Question: How does the flux enter the spectral moments of the Hofstadter model, and what magnetisation follows from them?

I have electrons hopping on a lattice in a perpendicular magnetic field. Can I get ⟨H²⟩, ⟨H⁴⟩ and ⟨H⁶⟩ at arbitrary flux without diagonalising anything? Do they determine the orbital magnetisation at high temperature? I would like to see the square lattice worked out first, and then what changes on the honeycomb lattice.

Answer

Each moment is a sum over closed walks, weighted by a phase proportional to the enclosed area, and the high-temperature magnetisation is a series in the flux derivatives of these sums.

Take non-interacting spinless electrons of charge −e (e > 0) on an infinite square or honeycomb lattice in the xy plane. Each site has one orbital of zero energy and z nearest neighbours at distance d. A uniform field B points towards the viewer and enters through the phase of the nearest-neighbour hopping,

⟨r′|H|r⟩ = −t exp[−i(e/ħ) ∫ A·dl],

where t > 0, A is the vector potential and the integral runs along the bond from r to r′. For a plaquette of area S, define

α = eBS/h, γ = 2πα = eBS/ħ.

The signed area a of a closed walk is measured in units of S and counted positive for clockwise circulation, each plaquette entering as often as the walk winds round it. Brackets ⟨…⟩ without site labels denote the trace per site.

Problem 1. Express ⟨Hⁿ⟩ as a sum over walks and show that the odd moments vanish.

Solution. Insert a complete set of sites between the factors of ⟨r|Hⁿ|r⟩. Each nonzero term is a walk of n steps from r back to r. Its phases add up to −(e/ħ)∮A·dl, which by Stokes' theorem equals γa. Translations, together with a 180° rotation on the honeycomb lattice, carry any site into any other and preserve a, so the diagonal element is the same at every site. Hence

⟨Hⁿ⟩ = (−t)ⁿ cₙ(γ), cₙ(γ) = Σ exp(iγa), (1)

with the sum over all closed n-step walks from one site. Reversing a walk changes the sign of a, so cₙ is a sum of cosines. Since a is an integer, cₙ has period 1 in α. No step required α to be rational.

Both lattices consist of two sublattices, and every step changes the sublattice. A closed walk therefore has an even number of steps, and all odd moments vanish.

Problem 2. Find ⟨H²⟩ and ⟨H⁴⟩ on the square lattice (z = 4, S = d²).

Solution. The closed two-step walks go out and back along one of four bonds and enclose no area, so

⟨H²⟩ = 4t². (2)

For longer walks, measure x and y in units of d, so that a = −∮x dy. Three facts organise the count.

• A closed walk of 2k steps along one axis can be made in (2k)!/(k!)² ways, which is 2, 6 and 20 for two, four and six steps. It has a = 0.

• If a walk has two vertical steps, separated by a horizontal displacement Δ, then a = ±Δ according to which of them goes up. The two choices together contribute 2 cos(γΔ).

• Shifting the steps cyclically leaves a unchanged, so the positions of the steps may be pictured on a ring.

With four steps, the purely horizontal and purely vertical walks give 6 + 6. The other walks have two vertical steps, which can be placed in 6 ways, and for each placement the horizontal steps can be chosen in 2 ways. In 4 placements the vertical steps are adjacent on the ring, so Δ = 0 and the contribution is 4·2·2 = 16. In the remaining 2 they alternate with the horizontal steps, so |Δ| = 1 and the contribution is 2·2·2 cos γ. Thus

⟨H⁴⟩ = (28 + 8 cos γ) t⁴. (3)

Problem 3. Find ⟨H⁶⟩ on the square lattice.

Solution. The walks along a single axis give 20 + 20. Next take two vertical and four horizontal steps. The horizontal steps form one of 6 closed walks, and the vertical steps have 15 placements. Sort these by the number of horizontal steps on the shorter arc of the ring between the vertical ones.

• None, 6 placements: Δ = 0 for all 6 horizontal walks, so each placement gives 12.

• One, 6 placements: |Δ| = 1 for all 6 horizontal walks, so each placement gives 12 cos γ.

• Two, 3 placements: Δ = 0 for 4 horizontal walks and |Δ| = 2 for the other 2, so each placement gives 8 + 4 cos 2γ.

The sum is 96 + 72 cos γ + 12 cos 2γ. A rotation by 90° shows that walks with four vertical and two horizontal steps give the same. Adding everything,

⟨H⁶⟩ = (232 + 144 cos γ + 24 cos 2γ) t⁶. (4)

At γ = 0 the coordinates x + y and x − y perform independent one-dimensional walks, so c₄ and c₆ must equal 6² and 20². Equations (3) and (4) give these totals.

Problem 4. Turn the moments into a series for the magnetisation, and find a condition for its convergence.

Solution. At temperature T and chemical potential μ, put

τ = t/(k_B T), u = μ/(k_B T), L(u) = ln(1 + exp u),

and write Lₙ for the nth derivative of L at u. The grand potential per site of free fermions is Ω = −k_B T ⟨L(u − H/(k_B T))⟩. Expanding in H and using (1),

Ω = −k_B T Σ Lₙ τⁿ cₙ(γ)/n!, n = 0, 2, 4, …

The singularities of L nearest to the real axis lie at ±iπ, so its Taylor series about u has radius √(u² + π²). Each row of H has z entries of modulus t, which confines the spectrum to energies between −zt and zt. The series therefore converges when

zτ < √(u² + π²). (5)

There are at most zⁿ walks of n steps, each with |a| ≤ n², so |dcₙ/dγ| ≤ n²zⁿ and the series may be differentiated term by term in the same range. The orbital magnetisation, taken as the moment per site M = −∂Ω/∂B at fixed T and μ, is

M = M₀ Σ Lₙ τⁿ⁻¹ (dcₙ/dγ)/n!, M₀ = eSt/ħ. (6)

To evaluate the derivatives, let p = L₁ = 1/(1 + exp(−u)) and w = p(1 − p). Then L₂ = w, dw/du = w(1 − 2p) and (1 − 2p)² = 1 − 4w. Repeated differentiation gives

L₄ = w(1 − 6w),
L₆ = w(1 − 30w + 120w²),
L₈ = w(1 − 126w + 1680w² − 5040w³).

The number of electrons per site is −∂Ω/∂μ = p + O(τ²). Because L(u) − u/2 is even, μ = 0 means half filling at every field. There w = 1/4, so L₄ = −1/8, L₆ = 1/4 and L₈ = −17/16.

Problem 5. Find the high-temperature magnetisation of the square lattice and its sign.

Solution. The moment (2) does not depend on γ, so the series (6) starts at n = 4. From (3) and (4),

M = −M₀ [L₄ τ³ (sin γ)/3 + L₆ τ⁵ (3 sin γ + sin 2γ)/15 + O(τ⁷)]. (7)

For 0 < α < 1/2 the leading term has the sign of −L₄. It is paramagnetic (M > 0) when w > 1/6, that is for 0.211 < p < 0.789, and diamagnetic when w < 1/6. At half filling it equals +M₀ τ³ (sin γ)/24.

Problem 6. Find the moments of the honeycomb lattice (z = 3, S = (3√3/2)d²) up to eighth order.

Solution. Two steps either return to the start, in 3 ways, or reach one of the six second neighbours by a unique path. Therefore

H² = t²(3 + K),

where K hops on the triangular lattice formed by one sublattice and carries the phase of the two-step path. Count the closed walks of K.

A single hop cannot close, so ⟨K⟩ = 0. Two hops close by retracing, so ⟨K²⟩ = 6.

Three hops go round one of the six triangles that meet at a site, in either direction. Three of these triangles are centred on a site of the other sublattice. The underlying honeycomb walk then runs in and out along three bonds and has a = 0. The other three are centred on a hexagon, and the walk circles it with a = ±1. Hence ⟨K³⟩ = 6 + 6 cos γ.

Among the closed walks of four hops, 6·6 are back at the start after two hops, and a further 6·5 go out two hops and return the same way. All of these have a = 0. The rest circle one of the 12 rhombi with a corner at the starting site, in either direction. A rhombus consists of one triangle of each kind, so a = ±1. Hence ⟨K⁴⟩ = 66 + 24 cos γ.

Expanding the powers of 3 + K gives

⟨H²⟩ = 3t²,
⟨H⁴⟩ = (9 + ⟨K²⟩) t⁴ = 15t⁴,
⟨H⁶⟩ = (27 + 9⟨K²⟩ + ⟨K³⟩) t⁶ = (87 + 6 cos γ) t⁶,
⟨H⁸⟩ = (81 + 54⟨K²⟩ + 12⟨K³⟩ + ⟨K⁴⟩) t⁸ = (543 + 96 cos γ) t⁸. (8)

The flux first enters at sixth order, through the three hexagons at a site, each circled in two directions.

Problem 7. Find the high-temperature magnetisation of the honeycomb lattice and compare it with that of the square lattice.

Solution. Inserting (8) into (6),

M = −M₀ sin γ [L₆ τ⁵/120 + L₈ τ⁷/420] + O(M₀τ⁹). (9)

At fixed u and γ the leading term falls as T⁻⁵, against T⁻³ in (7). For 0 < α < 1/2 it has the sign of −L₆, and L₆ vanishes at w = (15 ± √105)/120. The leading term is therefore paramagnetic for

0.041 < p < 0.301 and 0.699 < p < 0.959,

and diamagnetic in the three remaining intervals of p. At half filling,

M = −(M₀ τ⁵/480) sin γ [1 − (17/14)τ²] + O(M₀τ⁹). (10)

In the high-temperature limit the half-filled honeycomb lattice is thus diamagnetic, whereas the half-filled square lattice is paramagnetic.

The leading term changes sign twice with filling on the square lattice and four times on the honeycomb lattice, and the two lattices keep opposite signs throughout the central interval 0.301 < p < 0.699. The curves show, against p, the factors −L₄ and −L₆ that carry the filling dependence of the leading terms in (7) and (9). At fixed τ and fixed flux with 0 < α < 1/2, positive values are paramagnetic and negative values diamagnetic.

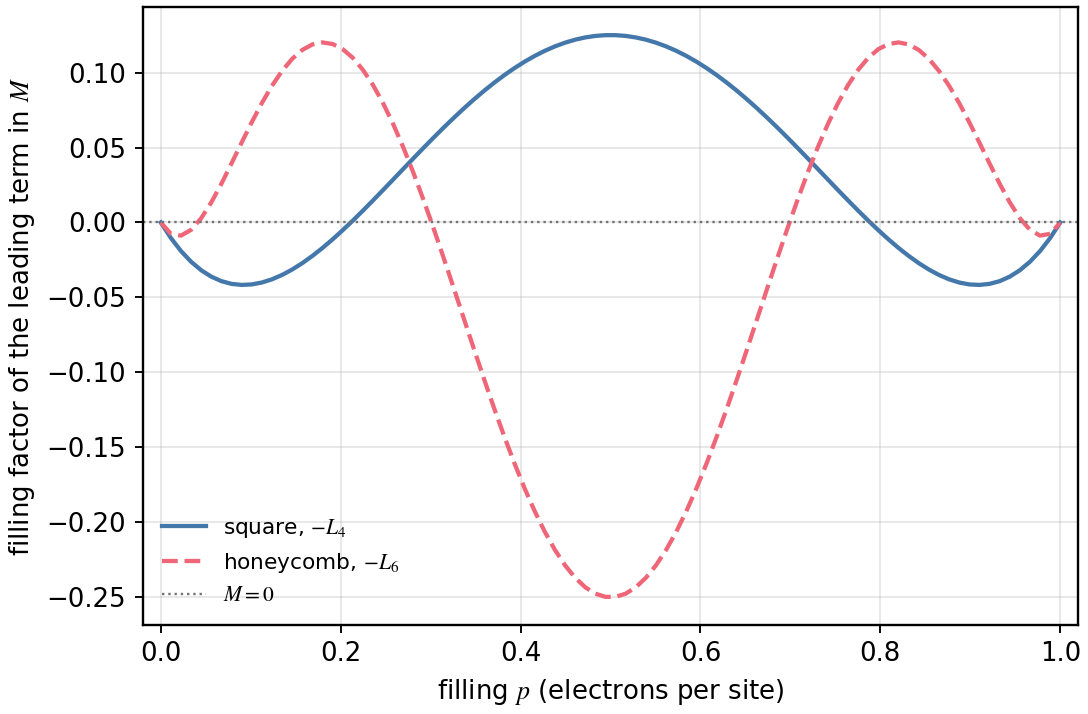

Problem 8. Model a honeycomb array of quantum dots in a two-dimensional semiconductor channel by this Hamiltonian, with an assumed dot spacing d = 50 nm and an assumed hopping energy t = 0.1 meV. For half filling at T = 5 K, find the lowest positive field at which the terms shown in (10) are most diamagnetic, and evaluate them there.

Solution. The expansion parameter is τ = 0.232. Then 3τ = 0.696 is less than π, and condition (5) holds at u = 0.

The bracket in (10) is positive, so the most negative value occurs at sin γ = 1, first reached at α = 1/4. The hexagon has area S = 6500 nm², which makes the field

B = h/(4eS) = 0.159 T.

In Bohr magnetons μ_B, the scale of the moment is M₀ = 17.0 μ_B. The six-step walks contribute −2.39 × 10⁻⁵ μ_B per site, and the eight-step walks reduce the magnitude by 6.5 percent. Through order τ⁷ the model's orbital magnetisation is

M = −2.24 × 10⁻⁵ μ_B per site,

directed against the field.